Trivial crossings: Lorentzian coupling and time-step error

Model

Two orthonormal, x-independent diabatic states, one in each layer of a bilayer, have the Hamiltonian H = [[kx, V], [V, −kx]], with constants k, V > 0. The nuclear coordinate follows x = vt, v > 0, sampled at intervals Δt. The adiabatic states |±⟩, real and continuous in x, have energies ±E, where E = √(k²x² + V²). Their overlaps across a step are Sᵢⱼ = ⟨i(t)|j(t + Δt)⟩, ordered +, −.

The five quantities k, V, v, Δt and ħ involve three dimensions, leaving two dimensionless groups:

r = kvΔt/(2V), γ = V²/(ħkv).

A trivial crossing is the limit V → 0 at fixed k, v and Δt, so r → ∞ and γ → 0.

Results

1. The coupling d = ⟨+|∂ₓ|−⟩ is the Lorentzian

d(x) = kV/[2(k²x² + V²)],

with half-width at half maximum ℓ = V/k and area π/2.

2. For a mixing-angle change θ in one step, the antisymmetrised overlap gives the time-derivative coupling σ_A = (S₊₋ − S₋₊)/(2Δt) = sin θ/Δt. The matrix logarithm and norm-preserving interpolation give σ_L = θ/Δt, the step average of vd.

3. If the crossing lies at a fraction f of the step, 0 < f < 1, the ratio R = σ_A/σ_L obeys

R = 1 − r²/6 + O(r⁴) for small r,
R = (2/π)[1 + 1/(2πrf(1 − f))] + O(r⁻²) for large r.

A trivial crossing thus retains 2/π of its coupling. At the crossover r = 1, a centred step spans the full width 2ℓ and R = 2√2/π.

How much of the coupling does the antisymmetrised overlap retain between these limits? The plot shows the full ratio R = sin θ/θ against r for a centred crossing, f = ½, and for two off-centre ones, f = 0.1 and f = 0.01. All three curves fall from one to 2/π, but the closer the crossing lies to an end of the step, the larger the r needed to approach that limit.

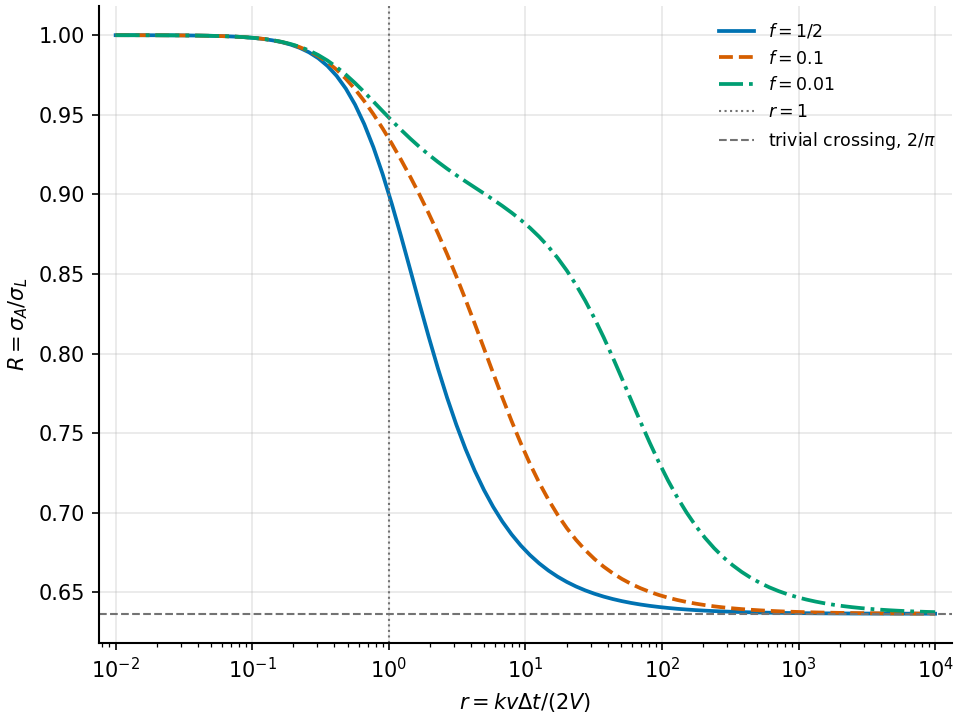

4. A complete passage changes the layer with probability W = 1 − exp(−πγ). This is πγ − (πγ)²/2 + O(γ³) for small γ, one half at γ = (ln 2)/π, and exponentially close to one for large γ.

5. Hold σ constant over each step, and E at the mean of its end values. A centred trivial crossing then produces spurious layer transfer, controlled by b = 2γr² = kvΔt²/(2ħ):

W_A = cos²(1) + b² sin(1)[sin(1) − cos(1)] + O(b⁴),
W_L = 4b²/π² + O(b⁴).

For b ≫ 1 both approach one, with 1 − W ≤ π²/(4b²).

Proofs

1. The eigenvectors are |+⟩ = (cos φ, sin φ) and |−⟩ = (−sin φ, cos φ), with mixing angle φ = π/4 − ½ arctan(x/ℓ). Hence d = −dφ/dx = ℓ/[2(x² + ℓ²)], and φ falls by π/2 overall.

2. With θ = φ(t) − φ(t + Δt) = ∫vd dt and J = [[0, 1], [−1, 0]],

S = [[cos θ, sin θ], [−sin θ, cos θ]] = exp(θJ).

Its antisymmetric part is J sin θ and its principal logarithm is θJ. Norm-preserving interpolation rotates the basis uniformly, at the same rate θ/Δt.

3. The step covers 2rℓ, so

θ = ½[arctan(2rf) + arctan(2r(1 − f))].

This is r + O(r³) for small r and π/2 − 1/[4rf(1 − f)] + O(r⁻³) for large r. Substitution in R = sin θ/θ gives both expansions. For f = ½, θ = arctan r.

4. For uniform motion from x = −∞ to +∞, the Landau–Zener formula gives the diabatic survival probability exp[−2πV²/(ħs)], where the diabatic gap changes at the rate s = 2kv.

5. As V → 0, steps away from the crossing have θ → 0 and leave populations unchanged. In the crossing step, θ → π/2 and EΔt/ħ → b. The adiabatic amplitudes are multiplied by exp(−ibZ − aJ), with Z = diag(1, −1) and a = σΔt. The exponent squares to −(a² + b²) times the identity. Staying in the layer means changing adiabatic state, so

1 − W = a² sin²√(a² + b²)/(a² + b²)
= sin²a − b²(sin²a/a² − sin a cos a/a) + O(b⁴).

Setting a = 1 or a = π/2 gives the expansions, and 1 − W ≤ a²/b² gives the bound.

Numbers

For a model of layer-localised states in a MoS₂/WS₂ bilayer, assume k = 1 eV/Å, v = 300 m/s and the four couplings below. Take Δt = 1 fs and f = ½. The results are the model's.

V (meV) | ℓ (Å) | r | R | W (Landau–Zener)
0.01 | 1.00 × 10⁻⁵ | 150 | 0.6393 | 1.59 × 10⁻⁷
1 | 0.00100 | 1.50 | 0.8466 | 0.00159
10 | 0.0100 | 0.150 | 0.9963 | 0.147
50 | 0.0500 | 0.0300 | 0.9999 | 0.981

The crossover r = 1 lies at V = 1.50 meV, and W = ½ at V = 20.9 meV. The phase parameter is b = 0.00228; it reaches one at Δt = 20.9 fs. As V → 0 the Landau–Zener transfer vanishes, whereas W_A = 0.292 and W_L = 2.10 × 10⁻⁶.